Bonded width gained when a slit void rounds off

Premises

Two dished copper pads meet in a hybrid bond and leave a slit of width w and height h on the bond boundary. Its cross-section is A = wh. We find how much of the width closes under three premises.

• The void is empty, long and uniform along its length, so energies are counted per unit length. It stays in one piece and is mirror symmetric about a flat, fixed bond plane.
• The copper is free of stress. Its surface energy γs and the bond boundary energy γb are isotropic constants, with 0 < γb < 2γs.
• Atoms move by surface diffusion along the void walls. None enters or leaves through the lattice or the bond boundary.

By the third premise, copper removed from one part of the wall lands on another, so A is constant. A void of total wall length P and half-width c adds free surface and removes a strip of boundary of width 2c. Relative to a fully bonded plane its energy is

E = γs P − 2γb c.  (1)

A model with one variable

Let the void be a lens bounded by two circular arcs of radius R. Each arc meets the bond plane at an angle θ, measured inside the void, with 0 < θ ≤ π/2. The full opening angle at a tip is 2θ. Each half of the lens is a circular sector minus a triangle, which gives

c = R sin θ,  P = 4Rθ,  A = R² g,  where g = 2θ − sin 2θ.

The height at the centre is H = 2R(1 − cos θ). Fixing A sets R = √(A/g) and leaves θ as the single variable:

c(θ) = sin θ √(A/g),  (2)

E(θ) = (4γs θ − 2γb sin θ) √(A/g).  (3)

Differentiating with dg/dθ = 4 sin²θ gives

dc/dθ = −2√A (sin θ − θ cos θ)/g^(3/2),  (4)

dE/dθ = 2(2γs cos θ − γb) dc/dθ.  (5)

The factor sin θ − θ cos θ starts at zero and has the positive derivative θ sin θ. Hence dc/dθ is negative: a rounder lens is narrower. By (5), the energy falls with rising θ while 2γs cos θ exceeds γb, and rises afterwards. Its minimum lies at the angle θ₀ and half-width c₀ given by

cos θ₀ = γb/(2γs),  c₀ = sin θ₀ √[A/(2θ₀ − sin 2θ₀)].  (6)

The bonded width gained is

Δ = w − 2c₀.  (7)

Inserting A = wh shows that Δ is positive when the aspect ratio w/h exceeds 4 sin²θ₀/(2θ₀ − sin 2θ₀).

Numbers for a dishing slit

Take w = 1000 nm and h = 5 nm, so that A = 5000 nm². We assume the model values γs = 1.5 J/m² and γb = 0.5 J/m²; the results below belong to this model. Equation (6) gives θ₀ = 80.4°. The aspect ratio needed for a gain is 1.57, and the slit has 200.

For the rectangular slit, (1) gives E/γs = 1676.7 nm. The table follows (2) and (3), starting from the flat lens that has the slit's width and area.

θ (degrees) | width 2c (nm) | height H (nm) | E/γs (nm)
0.86 | 1000.0 | 7.5 | 1666.7
5 | 414.4 | 18.1 | 691.7
30 | 166.1 | 44.5 | 292.6
80.4 (minimum) | 88.6 | 74.9 | 222.6
90 | 79.8 | 79.8 | 224.1

The gain is Δ = 911 nm, or 91.1 percent of the slit width. Meanwhile the void becomes 15.0 times as tall as the slit, and its volume is unchanged. With a larger assumed boundary energy of 1.0 J/m², the gain is 902 nm.

Comparison with a wall of arbitrary shape

Now drop the restriction to arcs. Let s be the distance along a wall and κ its curvature, counted positive for a lens. Displace the walls into the copper by δn and change the half-width by δc. With the tip angle θ at both ends, (1) changes by

δE = γs ∫κ δn ds + 2(2γs cos θ − γb) δc,  (8)

where the integral covers both walls. We take the tips to be in local equilibrium. The second term then vanishes, which fixes θ = θ₀.

The first term shows that adding an atom of volume Ω to the wall costs the curvature energy −Ωγsκ. Atoms therefore move toward larger κ, from the flat faces of the slit to its ends. Write their volume flux as j = M ∂κ/∂s, with a constant mobility M > 0. The wall recedes at the speed v = ∂j/∂s. Mirror symmetry and the third premise make j zero at the tips. Integrating along the walls, by parts for the energy, gives

dA/dt = ∫(∂j/∂s) ds = 0,

dE/dt = −γs M ∫(∂κ/∂s)² ds.  (9)

The energy falls at constant area as long as the curvature varies along a wall. A stationary void thus has walls of uniform curvature, which are circular arcs, and they meet the bond plane at θ₀. This is the lens (6). The one-variable model gives the general end state exactly because its family of shapes contains that state. Within the family, κ is uniform and ∫δn ds = δA = 0, so (8) reduces to (5).

If the void divides

Suppose that, in place of staying whole, the slit divides into n separate voids of equal area. Each conserves its area A/n and has, by (6), the stationary half-width c₀/√n. The gain becomes

Δ = w − 2c₀√n.

For n = 4 it is 823 nm. The total cross-section is still A, so under these premises a gain in bonded area removes no void volume.

The flatter the slit, the larger the fraction of its width that closes, whether or not the void divides, as the plot of Δ/w against w/h for γs = 1.5 J/m² shows. With γb = 0.5 J/m², the gain turns positive at an aspect ratio of 1.57 for one void and at 6.28 for 4 equal voids. Raising γb to 1.0 J/m² lowers the curve for one void much less than this division does.

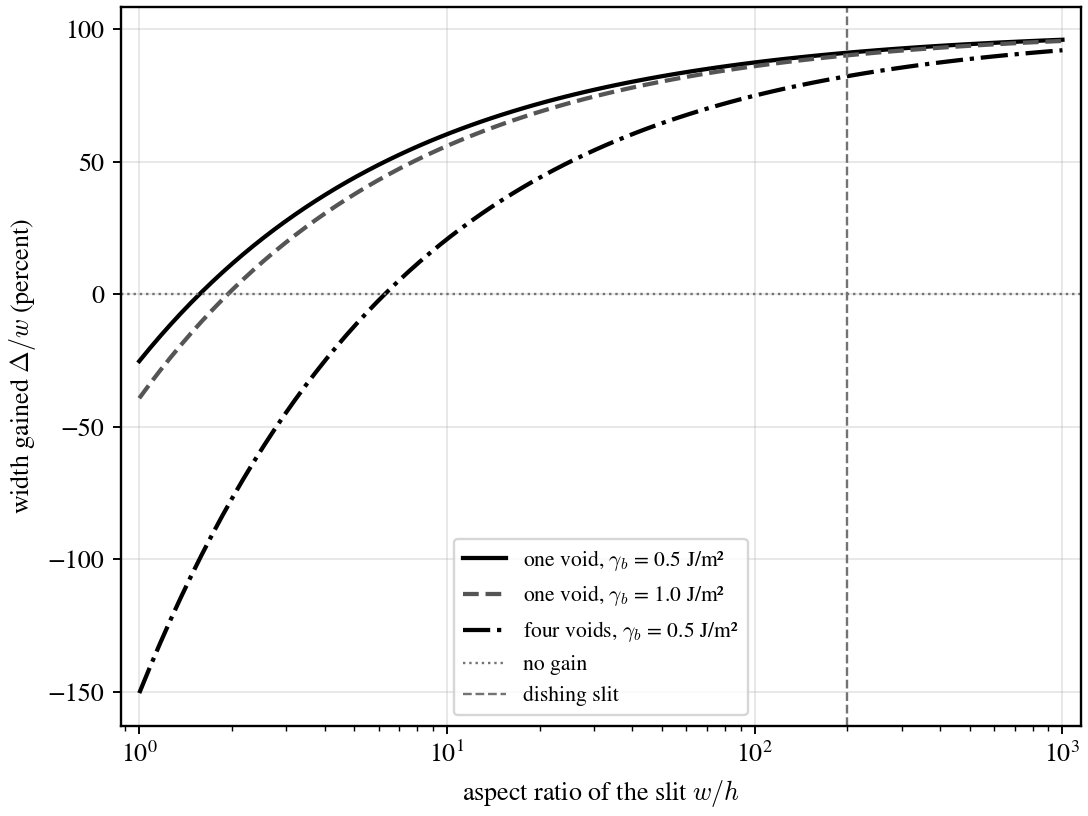

